# Exchange constant from a logarithmic heat-capacity peak

## Problem

A model layered antiferromagnet consists of independent square lattices of spins $s_i=\pm1$ with energy $J\sum_{\langle ij\rangle}s_is_j$, where $J>0$ and each nearest-neighbour bond counts once. Take zero field and the thermodynamic limit. A sample contains $n$ moles of spins and has a background heat capacity $C_0$, assumed constant. These readings are made for the exercise:

| $i$ | $T_i$ (K) | $C_i$ (mJ/K) |
|---|---|---|
| 1 | 100.63 | 240.4 |
| 2 | 101.01 | 265.0 |
| 3 | 101.05 | 265.0 |

Each $C_i$ has an independent standard error $\sigma=$ 0.3 mJ/K. Temperature differences are taken as error-free, but the thermometer has an independent common offset of standard uncertainty $\sigma_T=$ 0.05 K.

(a) Derive the internal energy and the critical heat capacity. (b) Infer $J$, $n$ and $C_0$. (c) Propagate the errors.

## Solution

**(a)** Reversing one sublattice maps the model onto the ferromagnet. With $K=J/k_BT$ and $k=2\sinh2K/\cosh^22K$, Onsager's free energy $f$ per spin obeys

$$-\frac{f}{k_BT}=\ln(2\cosh2K)+\frac1\pi\int_0^{\pi/2}\ln\frac{1+\sqrt{1-k^2\sin^2\theta}}{2}\,d\theta .$$

Put $q=2\tanh^22K-1$, so that $k^2+q^2=1$ and $d\ln k/dK=-2q\coth2K$. The integral has the $k$-derivative $(\pi/2-\mathbf K)/k$, where $\mathbf K(k)=\int_0^{\pi/2}(1-k^2\sin^2\theta)^{-1/2}d\theta$. Hence the energy per spin, $u=J\,d(f/k_BT)/dK$, is

$$u=-J\coth2K\left[1+\frac2\pi\,q\,\mathbf K(k)\right].$$

The singularity lies at $q=0$, where $\sinh2K_c=1$. Thus $k_BT_c/J=2/\ln(1+\sqrt2)=$ 2.269. There $\mathbf K\simeq\ln(4/|q|)$, so $q\mathbf K\to0$ and $u(T_c)=-\sqrt2J$.

At $K_c$, $\coth2K=\sqrt2$, its derivative is $-2$, and $dq/dK=2\sqrt2$. Dropping terms that vanish at $T_c$, the heat capacity per spin, $c=-(k_BK^2/J)\,du/dK$, becomes

$$\frac{c}{k_B}=K_c^2\left[-2+\frac8\pi\left(\ln\frac4{|q|}-1\right)\right].$$

Inserting $|q|\simeq2\sqrt2K_c|1-T/T_c|$ gives, on both sides of $T_c$,

$$\frac{c}{k_B}=A\left[B-\ln\left|1-\frac{T}{T_c}\right|\right],$$

with $A=8K_c^2/\pi=$ 0.4945 and $B=\ln(\sqrt2/K_c)-1-\pi/4=$ −0.6194.

**(b)** With the gas constant $R$ and $a=nRA$, the readings follow

$$C=C_0+a\left[B-\ln|1-T/T_c|\right].$$

Since $C_2=C_3$, the transition lies midway: $T_c=(T_2+T_3)/2=$ 101.03 K. Define $d=T_3-T_c$, $r=d/(T_c-T_1)$, $\Lambda=-\ln r$ and $M=B+\ln(T_c/d)$. Then $a=(C_2-C_1)/\Lambda=$ 8.21 mJ/K, and

$$J=k_BK_cT_c,\qquad n=\frac{a}{RA},\qquad C_0=C_2-aM .$$

With these parameters, the derivative of the full $u$ reproduces the readings with a largest deviation of 0.005 mJ/K. This is below $\sigma$, which justifies the logarithmic form here.

The logarithmic form is compared in the figure with the heat capacity from the full $u$ on both sides of $T_c$, plotted against $|T-T_c|$ for $T_c=$ 101.03 K, $n=$ 1.997 mmol and $C_0=$ 200.1 mJ/K. On the logarithmic axis it is a straight line, which both branches follow near the transition and leave only far from it. The readings lie well within the straight part, with readings 2 and 3 coinciding at $d=$ 0.02 K.

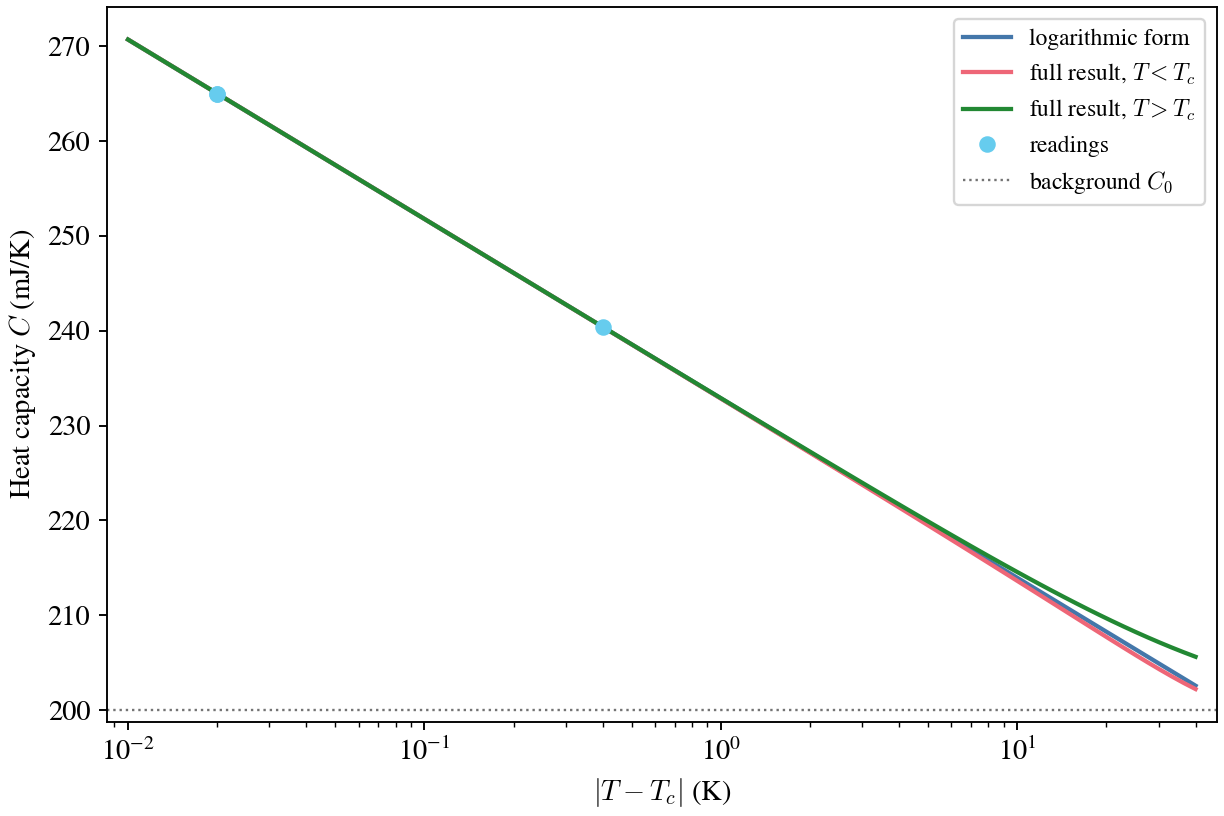

**(c)** Linearise at fixed $T_i$, writing $\delta b=\delta C_0+M\,\delta a+a\,\delta T_c/T_c$:

$$\delta C_1=\delta b-\Lambda\,\delta a-\frac{ra}{d}\delta T_c,\qquad \delta C_{2,3}=\delta b\mp\frac ad\,\delta T_c .$$

Solving gives

$$\delta T_c=\frac{d}{2a}(\delta C_3-\delta C_2),\qquad \delta a=\frac{(1+r)\delta C_2+(1-r)\delta C_3-2\delta C_1}{2\Lambda},$$

and $\delta C_0=\sum_i w_i\,\delta C_i$ with

$$w_1=\frac M\Lambda,\qquad w_{2,3}=\frac12-\frac{M(1\pm r)}{2\Lambda}\pm\frac{d}{2T_c}.$$

A common offset $\epsilon$ shifts $T_c$ by $\epsilon$ and $C_0$ by $-a\epsilon/T_c$, leaving $a$ unchanged. Independent contributions add in quadrature:

$$\sigma_J=k_BK_c\sqrt{\frac{d^2\sigma^2}{2a^2}+\sigma_T^2},\qquad \sigma_n=\frac{\sigma}{RA\Lambda}\sqrt{\frac{3+r^2}{2}},$$

$$\sigma_{C_0}^2=\sigma^2\sum_iw_i^2+\left(\frac{a\sigma_T}{T_c}\right)^2 .$$

The model's parameters and critical energy are:

| Quantity | Value | Standard error |
|---|---|---|
| $J/k_B$ (K) | 44.523 | 0.022 |
| $n$ (mmol) | 1.997 | 0.030 |
| $C_0$ (mJ/K) | 200.1 | 0.9 |
| $u(T_c)$ (meV) | -5.426 | 0.003 |

The heat-capacity errors contribute 0.52 mK to the uncertainty of $T_c$, so the thermometer offset dominates $\sigma_J$.